**Three sets of partials, one matrix.** Take a classical, homogeneous binary fluid of $N$ atoms, with number density $\rho$ and fractions $c_1=c$, $c_2=1-c$. For $Q\neq0$ let $\hat\rho_i$ be the sum of $e^{\mathrm i\mathbf Q\cdot\mathbf r}$ over the atoms of species $i$. The Faber–Ziman partials $a_{ij}$ and the Ashcroft–Langreth partials $S_{ij}$ are defined by

$$F_{ij}=\frac{\mathrm{Re}\langle\hat\rho_i\hat\rho_j^*\rangle}{N}=c_i\delta_{ij}+c_ic_j(a_{ij}-1)=\sqrt{c_ic_j}\,S_{ij}.$$

Bhatia and Thornton use instead the number mode $n=\hat\rho_1+\hat\rho_2$ and the concentration mode $m=c_2\hat\rho_1-c_1\hat\rho_2$. Their partials are $S_{NN}=\langle|n|^2\rangle/N$, $S_{NC}=\mathrm{Re}\langle nm^*\rangle/N$ and $S_{CC}=\langle|m|^2\rangle/N$, so

$$\mathbf S=\begin{pmatrix}S_{NN}&S_{NC}\\S_{NC}&S_{CC}\end{pmatrix}=UFU^{\mathsf T},\qquad U=\begin{pmatrix}1&1\\c_2&-c_1\end{pmatrix}.$$

This is linear in either older set. Multiplying out gives

$$\begin{aligned}S_{NN}&=c_1^2a_{11}+c_2^2a_{22}+2c_1c_2a_{12},\\S_{NC}&=c_1c_2\,[c_1(a_{11}-a_{12})-c_2(a_{22}-a_{12})],\\S_{CC}&=c_1c_2\,[1+c_1c_2(a_{11}+a_{22}-2a_{12})].\end{aligned}\tag{1}$$

Since $\det U=-1$, the transformation is invertible and $\det\mathbf S=\det F$. Exchanging the species labels reverses the sign of $S_{NC}$.

**Where the inequality comes from.** For real scattering lengths $b_i$, put $\bar b=c_1b_1+c_2b_2$ and $\Delta b=b_1-b_2$. The single-scattering amplitude is $b_1\hat\rho_1+b_2\hat\rho_2=\bar b\,n+\Delta b\,m$, and the coherent intensity per atom is

$$I=\bar b^2S_{NN}+2\bar b\,\Delta b\,S_{NC}+\Delta b^2S_{CC}.$$

As a mean squared modulus, $I$ is non-negative for every pair $\bar b,\Delta b$. Hence at every $Q$

$$\det\mathbf S=S_{NN}S_{CC}-S_{NC}^2\ge0.\tag{2}$$

**What “$Q=0$” means.** The system is made infinite first, and then $Q\to0$; the forward peak is excluded. Assume one stable phase with integrable pair correlations. The limits are then the fluctuations in a large fixed volume $V$ open to both species, with $n=\Delta N_1+\Delta N_2$ and $m=c_2\Delta N_1-c_1\Delta N_2$. To first order $m=N\Delta c$.

**Why a Gibbs energy appears at fixed volume.** Write $G=Ng(T,P,c)$ and $g''=(\partial^2g/\partial c^2)_{T,P}$. Let $v_i$ be the partial volumes per atom, $\kappa$ the isothermal compressibility at fixed composition, and $\delta=\rho(v_1-v_2)$ the dilatation factor. At fixed $T$, $(\partial P/\partial N_j)_V=v_j/V\kappa$, so the chain rule gives for the chemical potentials

$$\left(\frac{\partial\mu_i}{\partial N_j}\right)_V=\left(\frac{\partial\mu_i}{\partial N_j}\right)_P+\frac{v_iv_j}{V\kappa}.$$

Contracting with $\tfrac12\Delta N_i\Delta N_j$ gives the free-energy cost $W$ of a fluctuation. The first term yields $g''m^2/2N$. In the second, $v_1\Delta N_1+v_2\Delta N_2=(n+\delta\,m)/\rho$. Thus

$$W=\frac{g''m^2}{2N}+\frac{(n+\delta\,m)^2}{2N\rho\kappa}.$$

Under the weight $e^{-W/k_BT}$, the variables $m$ and $n+\delta\,m$ are independent Gaussians with variances $Nk_BT/g''$ and $N\rho k_BT\kappa$. Writing $n=(n+\delta\,m)-\delta\,m$ gives

$$\begin{aligned}S_{CC}(0)&=\frac{Nk_BT}{(\partial^2G/\partial c^2)_{T,P,N}},\\S_{NC}(0)&=-\delta\,S_{CC}(0),\\S_{NN}(0)&=\rho k_BT\kappa+\delta^2S_{CC}(0).\end{aligned}\tag{3}$$

The minus sign says that a region enriched in the species of larger partial volume holds fewer atoms on average.

**A model in which both sides can be computed.** Place hard rods of lengths $\sigma_1$ and $\sigma_2$ on a line, with a scatterer at each centre and no other interaction. All orders of the species are counted. Volume now means length, and $P$ is a compressive force. Write $\bar\sigma=c_1\sigma_1+c_2\sigma_2$ and $\overline{\sigma^2}=c_1\sigma_1^2+c_2\sigma_2^2$.

At fixed $P$, a rod and the gap $x\ge0$ that follows it have the weight $e^{-P(\sigma_i+x)/k_BT}$. The gaps are therefore independent and exponentially distributed, with mean $d=k_BT/P$. Every order of the rods has the same weight, so in the infinite chain the species of different rods are independent too.

**Its thermodynamics, without scattering.** Integrating over the gaps and counting the $N!/(N_1!N_2!)$ orders gives

$$g=P\bar\sigma+k_BT\ln(P/P_0)+k_BT(c_1\ln c_1+c_2\ln c_2),$$

apart from terms linear in $c$ and independent of $P$; $P_0$ is a fixed reference force. The mixing is ideal. The length per atom is $\ell=1/\rho=\partial g/\partial P=\bar\sigma+d$, and $v_i=\sigma_i+d$. Further differentiation gives

$$\frac{k_BT}{g''}=c_1c_2,\qquad\delta=\frac{\sigma_1-\sigma_2}{\ell},\qquad\rho k_BT\kappa=\frac{d^2}{\ell^2}.\tag{4}$$

Unequal lengths make $\delta$ nonzero and the gaps make $\kappa$ nonzero, so every term of (3) is present.

**Its scattering, without thermodynamic derivatives.** Two centres $p$ places apart are separated by two half rods, $p-1$ whole rods and $p$ gaps. These are independent, so their mean phase factors multiply. A half rod gives $e_i=e^{\mathrm iQ\sigma_i/2}$, a whole rod gives $\psi=c_1e_1^2+c_2e_2^2$, and a gap gives $\varphi=1/(1-\mathrm iQd)$. For $Q\ne0$ and $d>0$, $|\varphi\psi|<1$, and

$$\sum_{p=1}^\infty\varphi^p\psi^{p-1}=\frac1D,\qquad D=1-\mathrm iQd-\psi.$$

Neighbours on the other side contribute the complex conjugate, so $a_{ij}=1+2\,\mathrm{Re}(e_ie_j/D)$. With $A=c_1e_1+c_2e_2$ and $B=c_1c_2(e_1-e_2)$, equation (1) becomes

$$S_{NN}=1+2\,\mathrm{Re}\frac{A^2}{D},\quad S_{NC}=2\,\mathrm{Re}\frac{AB}{D},\quad S_{CC}=c_1c_2+2\,\mathrm{Re}\frac{B^2}{D}.\tag{5}$$

**The limit needs the second order of $D$.** From $D=-\mathrm iQ\ell+\tfrac12Q^2\overline{\sigma^2}+O(Q^3)$,

$$\frac1D=\frac{\mathrm i}{Q\ell}+\frac{\overline{\sigma^2}}{2\ell^2}+O(Q).$$

To first order, $A^2=1+\mathrm iQ\bar\sigma$ and $B=\tfrac12\mathrm iQc_1c_2(\sigma_1-\sigma_2)$. The pole is imaginary, and it leaves finite real parts when multiplied by these first-order terms. The ratio $B^2/D$ vanishes with $Q$. Using $\overline{\sigma^2}-\bar\sigma^2=c_1c_2(\sigma_1-\sigma_2)^2$,

$$\begin{aligned}S_{CC}(0)&=c_1c_2,\\S_{NC}(0)&=-c_1c_2\frac{\sigma_1-\sigma_2}{\ell},\\S_{NN}(0)&=1-\frac{2\bar\sigma}{\ell}+\frac{\overline{\sigma^2}}{\ell^2}=\frac{d^2}{\ell^2}+c_1c_2\frac{(\sigma_1-\sigma_2)^2}{\ell^2}.\end{aligned}\tag{6}$$

These agree term by term with the general limits (3) evaluated with (4).

**The inequality in closed form.** Put $C=\mathrm{diag}(c_1,c_2)$ and $z_i=c_ie_i$. Then $F=C+zz^{\mathsf T}/D+z^*z^\dagger/D^*$, with $z^{\mathsf T}C^{-1}z=\psi$ and $z^\dagger C^{-1}z=1$. Sylvester's identity $\det(1+XY)=\det(1+YX)$ gives

$$\det\mathbf S=c_1c_2\,\frac{|D+\psi|^2-1}{|D|^2}=c_1c_2\,\frac{Q^2d^2}{|D|^2}.\tag{7}$$

For $d>0$, (2) is thus a strict inequality. It becomes an equality at close packing, $d\to0$, wherever $D$ stays nonzero. As $Q\to0$, (7) tends to $c_1c_2d^2/\ell^2$, which is the value $\rho k_BT\kappa\,S_{CC}(0)$ that (3) requires.

**Numbers.** Take the chain as a one-dimensional model of a molten alloy of two contact metals, with $c_1$ = 0.4. Assume $\sigma_1$ = 2.5 Å, $\sigma_2$ = 3.0 Å and $d$ = 0.3 Å; the results are the model's. Then $\ell$ = 3.10 Å and $\delta$ = −0.161. The first row of the table follows from (3) and (4), the others from (5) and (7).

| $Q$ (Å⁻¹) | $S_{NN}$ | $S_{NC}$ | $S_{CC}$ | $\det\mathbf S$ |
|---|---|---|---|---|
| 0 | 0.0156 | 0.0387 | 0.240 | 0.00225 |
| 1 | 0.0219 | 0.00303 | 0.244 | 0.00533 |
| 2 | 6.18 | −0.400 | 0.167 | 0.875 |
| 3 | 0.175 | 0.0425 | 0.268 | 0.0452 |

**Ideal mixing does not make $S_{CC}$ flat.** It fixes $S_{CC}(0)=c_1c_2$. In the table $S_{CC}$ lies below that value at 2 Å⁻¹ and above it at 3 Å⁻¹, although the sequence of species is random. The cause is the dependence of distances on species. For $\sigma_1=\sigma_2$, $B$ vanishes, and (5) gives $S_{CC}=c_1c_2$ and $S_{NC}=0$ at every $Q$.

$Q$ runs from 1 to 3 Å⁻¹ in the plot, which shows $S_{CC}$ and $S_{NC}$ from (5) for $c_1$ = 0.4, $\sigma_1$ = 2.5 Å and $d$ = 0.3 Å. With $\sigma_2$ = 3.0 Å, both pass through a minimum near 2 Å⁻¹, where $S_{NC}$ is negative. With $\sigma_2=\sigma_1$, the same random sequence of species gives the flat lines at $c_1c_2$ = 0.240 and at zero.

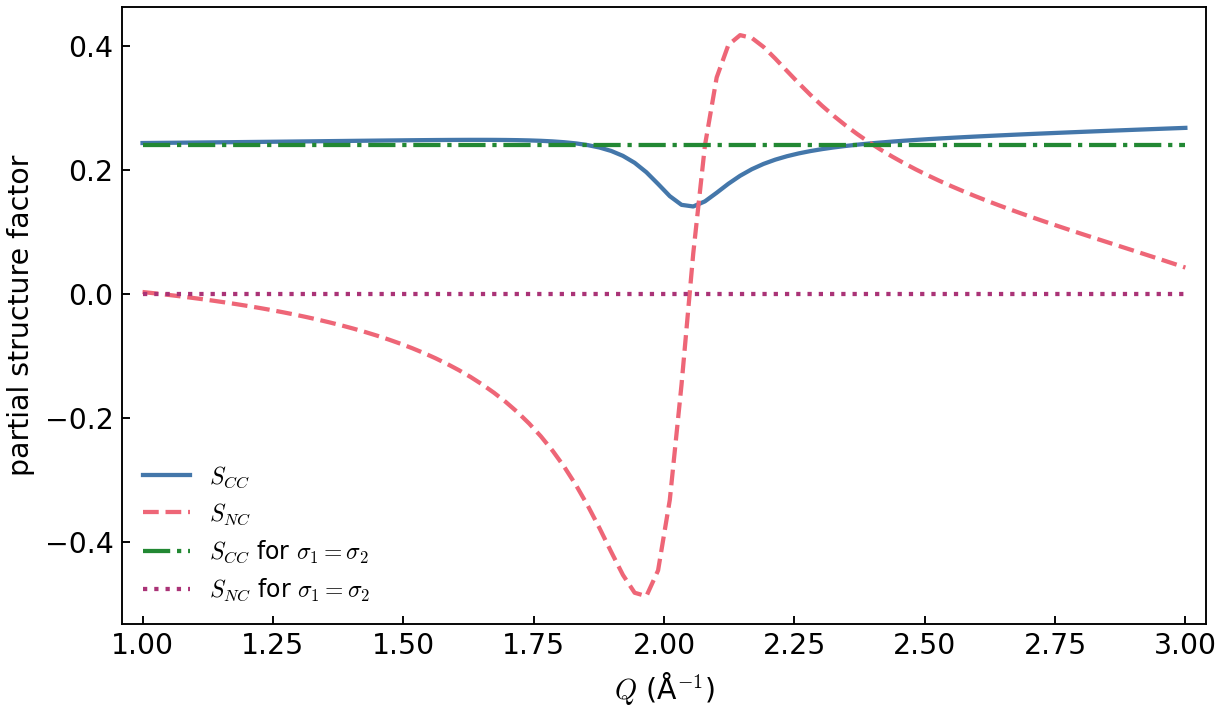

**$S_{NN}(0)$ is more than a compressibility.** Here it is the sum of $\rho k_BT\kappa$ = 0.00937 and $\delta^2S_{CC}(0)$ = 0.00624. Reading it with the one-component formula $S(0)=\rho k_BT\kappa$ would overestimate $\kappa$ by the factor $1+c_1c_2(\sigma_1-\sigma_2)^2/d^2$ = 1.67. For a general mixture, inserting (3) into the intensity gives

$$I(0)=\bar b^2\rho k_BT\kappa+(\Delta b-\bar b\,\delta)^2S_{CC}(0).$$

Since $\Delta b-\bar b\,\delta=\rho(b_1v_2-b_2v_1)$, the concentration term drops out when the two species have equal scattering length per partial volume, $b_1/v_1=b_2/v_2$.